## J mixing and the $^5D_0$–$^7F_0$ line of Eu$^{3+}$ and Sm$^{2+}$

### Statement

Both ions have the configuration $4f^6$ and the lowest term $^7F$, with $S=L=3$. Let an axial field of rank 2 act on the $4f$ electrons,

$$V=B\sum_i C^{(2)}_0(i),\qquad C^{(2)}_0=\tfrac12(3\cos^2\theta-1),\qquad B\equiv B^2_0 ,$$

where $B^2_0$ is in Wybourne normalisation. Energies are given as wavenumbers. Let $\Delta=E(^7F_2)-E(^7F_0)>0$ be the interval without the field. Then:

1. To first order in $B$, $^7F_1$ splits into a singlet $M=0$ at $+B/5$ and a doublet $M=\pm1$ at $-B/10$, measured from the unsplit level.
2. The field admixes the state $M=0$ of $^7F_2$ into $^7F_0$. To leading order the squared amplitude is
$$w=\frac{4B^2}{75\,\Delta^2}.$$
3. To second order, $^7F_0$ is lowered by
$$\varepsilon=\frac{4B^2}{75\,\Delta}=w\Delta .$$
4. To leading order the ratio of emitted photon numbers is
$$\frac{I(0\text{–}0)}{I(0\text{–}2)}=f\left(\frac{\tilde\nu_{00}}{\tilde\nu_{02}}\right)^3\frac{4B^2}{75\,\Delta^2},$$
where $f$ is the fraction of the $^5D_0$–$^7F_2$ dipole strength that belongs to the component $M=0$.

Since $0\le f\le1$, the ratio without its frequency factor is at most $w$. It equals $w$ when the component $M=0$ carries the whole strength. For an odd field that acts as a vector along the same axis, $f=2/5$.

### Premises

- The lower levels are pure $^7F_J$ levels before the field acts. The field $V$ is weak compared with their separations, and perturbation theory in $B$ applies.
- The emitting level, labelled $^5D_0$, has $J=0$ and is left unmixed by $V$. Spin–orbit admixture in it permits a nonzero dipole element to $^7F_2$.
- Emission is electric dipole. The odd part of the field enters through an effective dipole operator $\mathbf D$ within $4f^6$, which is a sum of even-rank tensors of ranks 2, 4 and 6 (the Judd–Ofelt form).
- Intensities are photon numbers summed over directions and polarisations. The refractive-index and local-field factors are taken as equal for the two lines.

### Proof

**The field as an operator in $^7F$.** For one $f$ electron with orbital projection $m$, the recursion

$$\cos\theta\,Y_{lm}=a_{l+1,m}Y_{l+1,m}+a_{l,m}Y_{l-1,m},\qquad a_{l,m}^2=\frac{l^2-m^2}{4l^2-1},$$

gives, for $l=3$,

$$\langle\cos^2\theta\rangle=\frac{16-m^2}{63}+\frac{9-m^2}{35}=\frac{23-2m^2}{45}.$$

Hence

$$\langle 3m|C^{(2)}_0|3m\rangle=\frac12\left(\frac{23-2m^2}{15}-1\right)=\frac{4-m^2}{15}.$$

The sum of this over $m=-3,\dots,3$ is zero, because $\sum m^2=28$. Seven parallel-spin electrons that fill all seven orbitals therefore contribute nothing.

The states of $^7F$ with $M_S=3$ have one of these orbitals empty. If the empty orbital has projection $m_h$, then $M_L=-m_h$, and the expectation value of $\sum_iC^{(2)}_0(i)$ is minus the one-electron value. The field does not act on spin, so the result holds for every $M_S$. It is also diagonal in $M_L$, because it is axial. Within $^7F$,

$$V=\frac{B}{15}\,(L_z^2-4)=\frac{B}{45}\,(3L_z^2-\mathbf L^2).$$

The second form uses $\mathbf L^2=12$ and shows that $V$ is the component 0 of an orbital tensor of rank 2.

**The states with $M=0$.** Write $|m,-m\rangle$ for the state with $M_L=m$ and $M_S=-m$. The state with $J=0$ is

$$|00\rangle=\frac1{\sqrt7}\sum_{m=-3}^{3}(-1)^{3-m}|m,-m\rangle .$$

The raising operator $J_+=L_++S_+$ annihilates it: $L_+$ on the term $m$ and $S_+$ on the term $m+1$ produce the same state with equal factors $\sqrt{12-m(m+1)}$ and opposite signs. With $M=0$ this means $J=0$.

All weights in $|00\rangle$ equal $1/7$, so

$$\langle L_z^2\rangle_{00}=\frac{28}{7}=4,\qquad \langle L_z^4\rangle_{00}=\frac{2(1+16+81)}{7}=28 .$$

A tensor of rank $k$ that acts on a state with $J=0$ gives a state with $J=k$. The operator $L_z$ has rank 1, and $L_z^2-4$ has rank 2 within this term. With their norms taken from the two averages,

$$|10\rangle=\tfrac12L_z|00\rangle,\qquad |20\rangle=\frac{L_z^2-4}{\sqrt{12}}\,|00\rangle ,$$

because $\langle(L_z^2-4)^2\rangle_{00}=28-32+16=12$.

**Splitting of $^7F_1$.** From the form of $|10\rangle$,

$$\langle10|L_z^2|10\rangle=\tfrac14\langle L_z^4\rangle_{00}=7,\qquad \langle10|V|10\rangle=\frac{B}{15}(7-4)=\frac B5 .$$

The operator $V$ conserves $M$, so it is diagonal in the three states of $^7F_1$. A rotation by $\pi$ about the $x$ axis leaves $V$ unchanged and exchanges $M=1$ with $M=-1$, so these two energies are equal. The trace of a rank-2 tensor over a level of fixed $J$ is zero. Each state of the doublet therefore lies at $-B/10$, which proves item 1. The signed splitting is

$$\delta=E(M{=}0)-E(M{=}{\pm1})=\frac{3B}{10}.$$

**Mixing and shift of $^7F_0$.** The definition of $|20\rangle$ gives at once

$$V|00\rangle=v\,|20\rangle,\qquad v=\frac{\sqrt{12}}{15}B=\frac{2B}{5\sqrt3},\qquad v^2=\frac{4B^2}{75}.$$

Within $^7F$ the field thus connects $|00\rangle$ directly with one state, $|20\rangle$, and $\langle00|V|00\rangle=0$. First-order perturbation theory for the state and second-order theory for the energy give

$$|\tilde0\rangle=|00\rangle-\frac v\Delta|20\rangle+O(B^2),\qquad E(\tilde0)-E(^7F_0)=-\frac{v^2}{\Delta}+O(B^3).$$

The square of the amplitude is $w$ and the lowering is $\varepsilon$. This proves items 2 and 3.

**Intensity.** A tensor of rank 2, 4 or 6 has no matrix element between two states with $J=0$. Hence $\langle00|\mathbf D|^5D_0\rangle=0$, and the dipole element of the 0–0 line is

$$\langle\tilde0|\mathbf D|^5D_0\rangle=-\frac v\Delta\,\langle20|\mathbf D|^5D_0\rangle+O(B^2).$$

Define the strength of a component and its share by

$$S_M=\sum_{i=x,y,z}|\langle2M|D_i|^5D_0\rangle|^2,\qquad f=\frac{S_0}{\sum_MS_M}.$$

The strength of the 0–0 line is then $wS_0$ to leading order, and that of the 0–2 group is $\sum_MS_M$. Both start from the same population, and the spontaneous photon rate is proportional to $\tilde\nu^3$ times the strength. Division gives item 4. If intensity is measured as radiated power instead, one more photon energy enters and the exponent 3 becomes 4.

**The fraction $f$ for a vector-like odd field.** Let the odd field be described by a unit vector $\mathbf n$ along $z$, and let $T_{ij}$ be the symmetric traceless rank-2 tensor in $\mathbf D$. The ranks 4 and 6 do not connect $J=0$ with $J=2$. The vector formed from $T$ and $\mathbf n$ is

$$D_i=\kappa\sum_jT_{ij}n_j=\kappa T_{iz},$$

with a constant $\kappa$. Choose five real orthonormal states of $^7F_2$ that transform as symmetric traceless matrices $e^{(a)}$ with $\sum_{ij}(e^{(a)}_{ij})^2=1$. By the Wigner–Eckart theorem, $\langle a|T_{ij}|^5D_0\rangle=\tau e^{(a)}_{ij}$ with one common constant $\tau$. The strength of state $a$ is therefore $|\kappa\tau|^2\sum_i(e^{(a)}_{iz})^2$.

| State | Elements of $e^{(a)}$ | $\sum_i(e^{(a)}_{iz})^2$ |
|---|---|---|
| $M=0$ | diagonal $(-1,-1,2)/\sqrt6$ | $2/3$ |
| $xz$ | $e_{xz}=e_{zx}=1/\sqrt2$ | $1/2$ |
| $yz$ | $e_{yz}=e_{zy}=1/\sqrt2$ | $1/2$ |
| $xy$ | $e_{xy}=e_{yx}=1/\sqrt2$ | $0$ |
| $x^2-y^2$ | diagonal $(1,-1,0)/\sqrt2$ | $0$ |

The sum of the last column is $5/3$, so

$$f=\frac{2/3}{5/3}=\frac25 .$$

This completes the proof. $\blacksquare$

### Form for line-narrowed spectra

The splitting of $^7F_1$ replaces the field parameter through $B=10\delta/3$:

$$w=\frac{16\,\delta^2}{27\,\Delta^2},\qquad \varepsilon=\frac{16\,\delta^2}{27\,\Delta}.$$

Consider sites that differ in $B$ and share the same $\Delta$ and the same 0–0 wavenumber $\tilde\nu_*$ at $B=0$. Lowering the final level of the emission raises the transition energy, hence

$$\tilde\nu_{00}=\tilde\nu_*+\frac{16\,\delta^2}{27\,\Delta}.$$

A narrow laser line tuned within the 0–0 band then selects $|\delta|$. Sites with $B$ and $-B$ are selected together. The order of singlet and doublet in $^7F_1$ distinguishes them.

### Numerical illustration

Take a model of Eu$^{3+}$ sites in calcium metaphosphate glass, with the premises above and an odd field that acts as a vector along the site axis. The interval is an assumed $\Delta=$ 1000 cm$^{-1}$, common to all sites, and $\tilde\nu_*$ is also assumed common. Two site classes with $B>0$ are specified by their $^7F_1$ splittings, 200 cm$^{-1}$ for class A and 300 cm$^{-1}$ for class B. Class A is excited at a specified $\tilde\nu_{00}=$ 17250 cm$^{-1}$.

For class A, the splitting gives

$$B=\frac{10\,\delta}{3}=667\ \text{cm}^{-1},\qquad w=\frac{4B^2}{75\Delta^2}=0.0237,\qquad \varepsilon=w\Delta=23.7\ \text{cm}^{-1}.$$

The same steps apply to class B. Its laser position is that of class A plus the difference of the two lowerings, 29.6 cm$^{-1}$. In the frequency factor, $\tilde\nu_{02}=\tilde\nu_{00}-\Delta$ is used, since the field-induced shifts change the ratio beyond leading order.

| Quantity | Class A | Class B |
|---|---|---|
| $B$ (cm$^{-1}$) | 667 | 1000 |
| Squared amplitude $w$ | 0.0237 | 0.0533 |
| Lowering $\varepsilon$ (cm$^{-1}$) | 23.7 | 53.3 |
| $\tilde\nu_{00}$ (cm$^{-1}$) | 17250.0 | 17279.6 |
| $(\tilde\nu_{00}/\tilde\nu_{02})^3$ | 1.20 | 1.20 |
| $I(0\text{–}0)/I(0\text{–}2)$ with $f=2/5$ | 0.0113 | 0.0255 |

In this model, tuning the laser from class A to class B raises the photon ratio $I(0\text{–}0)/I(0\text{–}2)$ from 0.0113 to 0.0255.

The plot below shows this leading-order ratio against the $^7F_1$ splitting $\delta$ for sites with $B>0$, with $\Delta=$ 1000 cm$^{-1}$ and $\tilde\nu_*=$ 17226.3 cm$^{-1}$ held fixed. Both curves rise almost as $\delta^2$, because the frequency factor hardly changes. Classes A and B lie on the curve for $f=2/5$, and the curve for $f=1$ marks the upper limit, reached when the component $M=0$ carries the whole 0–2 strength.

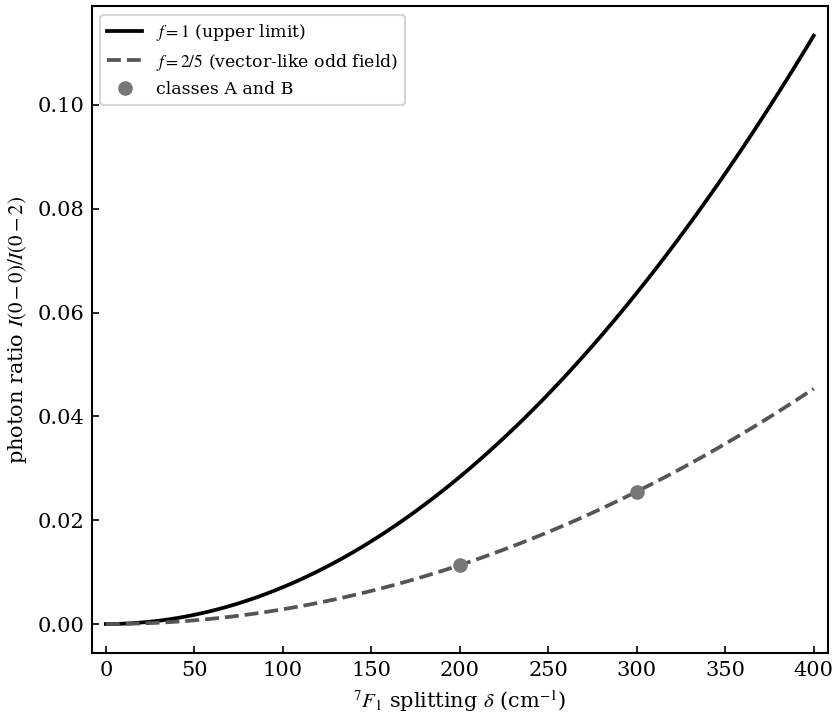

